# Host stability window and the two limits of a binary compound

**The line under comment.** A compound $A_xB_y$ has the formation energy $\Delta H_f<0$ per formula unit. If the pure elements are the only competing phases, then

$$x\,\Delta\mu_A+y\,\Delta\mu_B=\Delta H_f,\qquad \frac{\Delta H_f}{x}\le\Delta\mu_A\le 0,\qquad \frac{\Delta H_f}{y}\le\Delta\mu_B\le 0 .$$

A defect that adds $n_A$ atoms of A and $n_B$ atoms of B to the crystal changes its formation energy, at fixed charge and Fermi level, by

$$E_f^{B\text{-rich}}-E_f^{A\text{-rich}}=k\,|\Delta H_f|,\qquad k=\frac{n_A}{x}-\frac{n_B}{y}.$$

The comments below take corundum, Al$_2$O$_3$, as the setting: A is Al, B is O, $x=2$ and $y=3$.

## Comments on the symbols

**"$\Delta\mu$": measured from what?** Let $E_A$ and $E_B$ be the energies per atom of the pure phases, and $E_c$ the energy of the compound per formula unit. All are taken at zero temperature and zero pressure, where enthalpy and energy coincide. Then

$$\Delta\mu_A=\mu_A-E_A,\qquad \Delta\mu_B=\mu_B-E_B,\qquad \Delta H_f=E_c-xE_A-yE_B .$$

For oxygen the pure phase is taken to be a collection of isolated O$_2$ molecules, so $E_B$ is half the energy of one molecule. Below, $W=|\Delta H_f|=-\Delta H_f$ keeps the signs visible.

**"Per formula unit": where a factor can slip.** If a table gives the formation energy per atom, $h=\Delta H_f/(x+y)$, the lower end of the A window is $(x+y)h/x$. For Al$_2$O$_3$ this is $5h/2$ for Al and $5h/3$ for O. Neither is $h$.

**"$n_A$, $n_B$": added or removed?** They are counted as atoms added. An Al vacancy has $(n_A,n_B)=(-1,0)$. Al on an O site has $(1,-1)$, since one Al enters and one O leaves. Counting removed atoms as positive would reverse the sign of $k$.

**"Formation energy": which terms can move?** For charge $q$,

$$E_f=D_q+qE_F-n_A\mu_A-n_B\mu_B .$$

Here $E_F$ is measured from the valence band edge. The term $D_q$ collects the energy of the defective crystal minus that of the perfect one, the finite-size correction, and $q$ times the energy of the band edge. None of these depends on $\mu_A$ or $\mu_B$. At fixed $q$ and $E_F$, the whole change comes from the last two terms.

## First derivation: a crystal open to reservoirs

**Why an equality for the host?** Let the crystal exchange atoms with reservoirs at $\mu_A$ and $\mu_B$. Growth by one formula unit changes the total energy of crystal and reservoirs by $E_c-x\mu_A-y\mu_B$. If this is negative, the crystal grows; if it is positive, the crystal dissolves. Equilibrium requires

$$x\mu_A+y\mu_B=E_c .$$

Subtracting $xE_A+yE_B$ from both sides gives $x\Delta\mu_A+y\Delta\mu_B=-W$.

**Why inequalities for the elements?** Moving one A atom from its reservoir into pure A changes the energy by $E_A-\mu_A=-\Delta\mu_A$. If $\Delta\mu_A>0$, this lowers the energy and pure A precipitates. Its absence as a growing phase requires $\Delta\mu_A\le0$, and the same step for B gives $\Delta\mu_B\le0$. Equality means coexistence with the pure element.

**How does a bound on B become a bound on A?** Solve the host equation for B:

$$\Delta\mu_B=-\frac{W+x\Delta\mu_A}{y}.$$

The condition $\Delta\mu_B\le0$ then reads $W+x\Delta\mu_A\ge0$, or $\Delta\mu_A\ge-W/x$. The lower end for A is therefore the precipitation limit of B. Conversely, every $\Delta\mu_A$ between $-W/x$ and $0$ gives a $\Delta\mu_B$ between $-W/y$ and $0$, so the whole interval is allowed.

**What are the two ends?**

| Limit | $\Delta\mu_A$ | $\Delta\mu_B$ | Coexisting phase |
|---|---|---|---|
| A-rich | $0$ | $-W/y$ | pure A |
| B-rich | $-W/x$ | $0$ | pure B |

"Rich" names a condition of the reservoirs. The host keeps the composition $A_xB_y$ along the whole segment.

**The defect energy at the ends.** Write $E_f^0=D_q+qE_F-n_AE_A-n_BE_B$, which is common to both limits. Then

$$E_f=E_f^0-n_A\Delta\mu_A-n_B\Delta\mu_B,$$

$$E_f^{A\text{-rich}}=E_f^0+\frac{n_B}{y}W,\qquad E_f^{B\text{-rich}}=E_f^0+\frac{n_A}{x}W .$$

Their difference is

$$E_f^{B\text{-rich}}-E_f^{A\text{-rich}}=\left(\frac{n_A}{x}-\frac{n_B}{y}\right)W=kW .$$

**And between the ends?** Let $t$ run from 0 at the A-rich end to 1 at the B-rich end, with $\Delta\mu_A=-tW/x$. The host equation gives $\Delta\mu_B=-(1-t)W/y$, and insertion yields

$$E_f(t)=E_f^{A\text{-rich}}+t\,kW .$$

The line is straight, so its extreme values lie at the two ends.

## Second derivation: a closed sample that sorts its own phases

**Can the result be had without reservoirs for atoms?** Take a closed sample with $N_A$ atoms of A and $N_B$ atoms of B. It may contain $\nu$ formula units of compound, with the remaining atoms in the pure phases. Its energy is

$$\nu E_c+(N_A-x\nu)E_A+(N_B-y\nu)E_B=N_AE_A+N_BE_B-\nu W .$$

Since $W>0$, the minimum has the largest $\nu$ that the atoms permit:

$$\mathcal E(N_A,N_B)=N_AE_A+N_BE_B-W\min\!\left(\frac{N_A}{x},\frac{N_B}{y}\right).$$

The scarcer element, counted in formula units, sets the amount of compound.

**Where is the window in this expression?** It is the kink of the minimum. Start from pure compound, $N_A=xM$ and $N_B=yM$, and change $N_A$ by $\delta$:

$$\mathcal E(xM+\delta,yM)-\mathcal E(xM,yM)=\begin{cases}\delta E_A,&\delta>0,\\ \delta\,(E_A-W/x),&\delta<0.\end{cases}$$

An added atom finds no partner and stays in pure A. A removed atom breaks up $1/x$ of a formula unit.

Now offer the sample A atoms at an energy price $\mu_A$. It keeps its composition if no exchange lowers the total, that is, if $\mathcal E(xM+\delta,yM)-\mathcal E(xM,yM)-\mu_A\delta\ge0$ for either sign of $\delta$. Positive $\delta$ requires $\mu_A\le E_A$. Negative $\delta$ requires $\mu_A\ge E_A-W/x$. Together,

$$-\frac{W}{x}\le\Delta\mu_A\le0 .$$

The same argument for B gives $-W/y\le\Delta\mu_B\le0$.

**And the host equation?** Exchange both elements together, $x\varepsilon$ atoms of A and $y\varepsilon$ atoms of B. The sample energy changes by $\varepsilon E_c$ and the price is $\varepsilon(x\mu_A+y\mu_B)$. Since $\varepsilon$ may have either sign, stability requires $x\mu_A+y\mu_B=E_c$.

**How does a closed sample pay for a defect?** Set one crystal aside as the site of the defect, and let $N_A$ and $N_B$ count the atoms in the rest of the sample. The defect takes $n_A$ and $n_B$ atoms from this rest, which then sorts its phases again. The cost is

$$E_f=D_q+qE_F+\mathcal E(N_A-n_A,N_B-n_B)-\mathcal E(N_A,N_B).$$

With enough surplus A, the minimum is $N_B/y$ before and $(N_B-n_B)/y$ after. With enough surplus B, it is $N_A/x$ before and $(N_A-n_A)/x$ after. Hence

$$E_f^{A\text{-surplus}}=E_f^0+\frac{n_B}{y}W,\qquad E_f^{B\text{-surplus}}=E_f^0+\frac{n_A}{x}W .$$

Subtraction again gives $kW$. In this picture, $k$ is the difference in the number of formula units broken up to supply the defect.

**How much surplus is enough?** The branch of the minimum must survive the withdrawal. For surplus A this means $N_A/x-N_B/y\ge\max(0,k)$, and for surplus B it means $N_B/y-N_A/x\ge\max(0,-k)$.

**What does a fraction of a formula unit mean?** Make $xy$ copies of the defect, far apart. Together they require $xn_B$ formula units in the first case and $yn_A$ in the second, both integers. Dividing by $xy$ returns the cost per defect.

**What if there is no surplus at all?** With $N_A/x=N_B/y$ before the defect forms, the same expression gives

$$E_f=E_f^0+W\max\!\left(\frac{n_A}{x},\frac{n_B}{y}\right).$$

This is the larger of the two limiting values, not their mean. The premise is that the rest of the sample contains perfect compound and pure elements, with no second defect to take up the atoms left over.

## Comments on use

**Numbers for the corundum composition.** Take a model oxide Al$_2$O$_3$ with an assumed $W$ of 17 eV per formula unit, or 3.40 eV per atom. Its Al window is 8.50 eV wide and its O window 5.67 eV. From the Al-rich to the O-rich end, the formation energies change as follows.

| Defect | $n_{\rm Al}$ | $n_{\rm O}$ | $k$ | Change (eV) |
|---|---|---|---|---|
| Al vacancy | $-1$ | $0$ | $-1/2$ | −8.50 |
| O vacancy | $0$ | $-1$ | $1/3$ | 5.67 |
| Al interstitial | $1$ | $0$ | $1/2$ | 8.50 |
| O interstitial | $0$ | $1$ | $-1/3$ | −5.67 |
| Al on O site | $1$ | $-1$ | $5/6$ | 14.2 |
| O on Al site | $-1$ | $1$ | $-5/6$ | −14.2 |

**"An antisite swings by twice the formation energy": for which compound?** For $x=y=1$, A on a B site has $k=2$ and B on an A site has $k=-2$. The magnitude is then $2W$, with opposite signs for the two antisites. For $A_2B_3$ the factor is $1/2+1/3=5/6$. The factor 2 belongs to the formula $AB$.

**Which defects do not respond?** Those with $k=0$, which means $n_A/x=n_B/y$. Two Al vacancies together with three O vacancies have $n_{\rm Al}=-2$ and $n_{\rm O}=-3$, so their summed formation energy is the same at both ends. The same holds for a vacancy and an interstitial of one element, where both counts vanish.

**Do charge transition levels shift?** Two charge states $q$ and $q'$ of one defect share the same $n_A$ and $n_B$. Equating their formation energies cancels the chemical potentials:

$$\varepsilon(q/q')=\frac{D_q-D_{q'}}{q'-q}.$$

The levels stay fixed along the window. If the Fermi level itself differs between the two limits, the change in formation energy becomes

$$kW+q\left(E_F^{B\text{-rich}}-E_F^{A\text{-rich}}\right).$$

**What does a further compound do?** Add to the model a phase AlO with an assumed formation energy of magnitude $W'$, equal to 6 eV per AlO unit. Its absence as a growing phase requires $\Delta\mu_A+\Delta\mu_B\le-W'$. Inserting $\Delta\mu_B=-(W+2\Delta\mu_A)/3$ gives

$$\Delta\mu_A\le W-3W' .$$

For these parameters the upper end of the Al window moves from zero to −1 eV. Along the host line, $E_f$ rises by $xk$ times the drop in $\Delta\mu_A$. The swing of Al on an O site therefore shrinks from 14.2 eV to 12.5 eV.

Inserting the host equation into $E_f=E_f^0-n_A\Delta\mu_A-n_B\Delta\mu_B$ gives the straight lines plotted here for three defects across the Al window of the elements, at fixed charge and Fermi level, with $W$ = 17 eV and $W'$ = 6 eV. Each energy is measured from that defect's own $E_f^0$, so the slopes can be compared but the crossings do not rank the defects. The phase AlO excludes the part to the right of the vertical line, which shortens the swing most for Al on an O site, the steepest of the three.

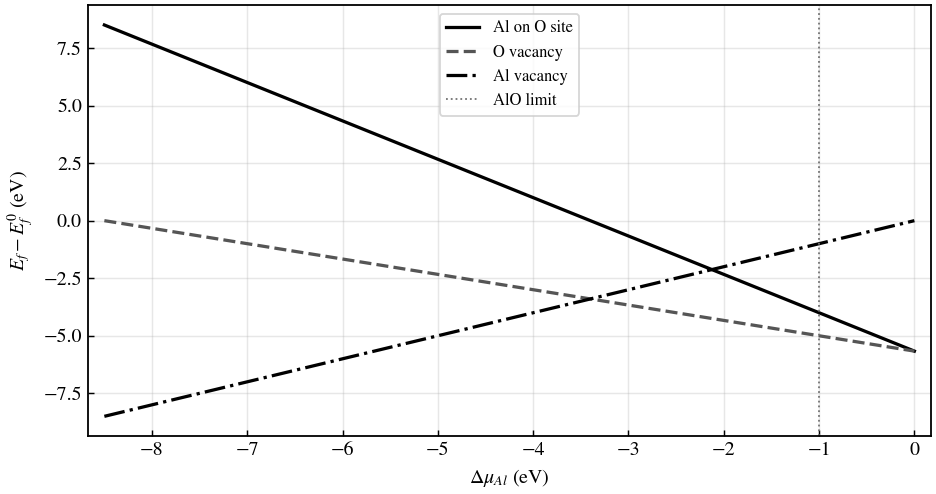

**What bounds the chemical potential of a gas at finite temperature?** Keep the temperature $T$ and the total pressure $P$ fixed, and replace the energies by Gibbs energies. Let oxygen be an ideal gas of partial pressure $p\le P$, with pure oxygen at $P$ as the reference. Since one O atom is half a molecule,

$$\Delta\mu_{\rm O}=\frac12\int_P^{p}\frac{k_BT}{p'}\,dp'=\frac{k_BT}{2}\ln\frac pP .$$

The bound $\Delta\mu_{\rm O}\le0$ is now the statement $p\le P$, a cap on pressure and not a condensation limit. At the Al-rich end, $\Delta\mu_{\rm O}=-|\Delta G_f|/3$, so

$$\ln\frac pP=-\frac{2|\Delta G_f|}{3k_BT}.$$

At 1500 K and with an assumed $|\Delta G_f|$ of 12 eV per formula unit, $\log_{10}(p/P)$ is −26.9.

## What each route assumes

**Common premises.** The compound has $\Delta H_f<0$, and the pure elements are its only competitors. The defect is dilute, so $D_q$ does not depend on other defects. Its charge and the Fermi level are the same in both limits; for a charged defect, electrons are exchanged at that level.

**The open crystal.** The first route assumes reservoirs large enough that $\mu_A$ and $\mu_B$ do not change when a defect forms. It assumes exchange equilibrium between these reservoirs and the host. The host equation and the two precipitation conditions then fix the window, and the linear dependence of $E_f$ on the chemical potentials gives the swing.

**The closed sample.** The second route assumes fixed numbers of atoms and complete sorting into the phases of lowest total energy. The phases are pure, their energies are proportional to their amounts, and interface energies are left out. The limits require the surplus stated above. The window then follows from the kink of the minimum energy, and the swing from the compound broken up on either side of it.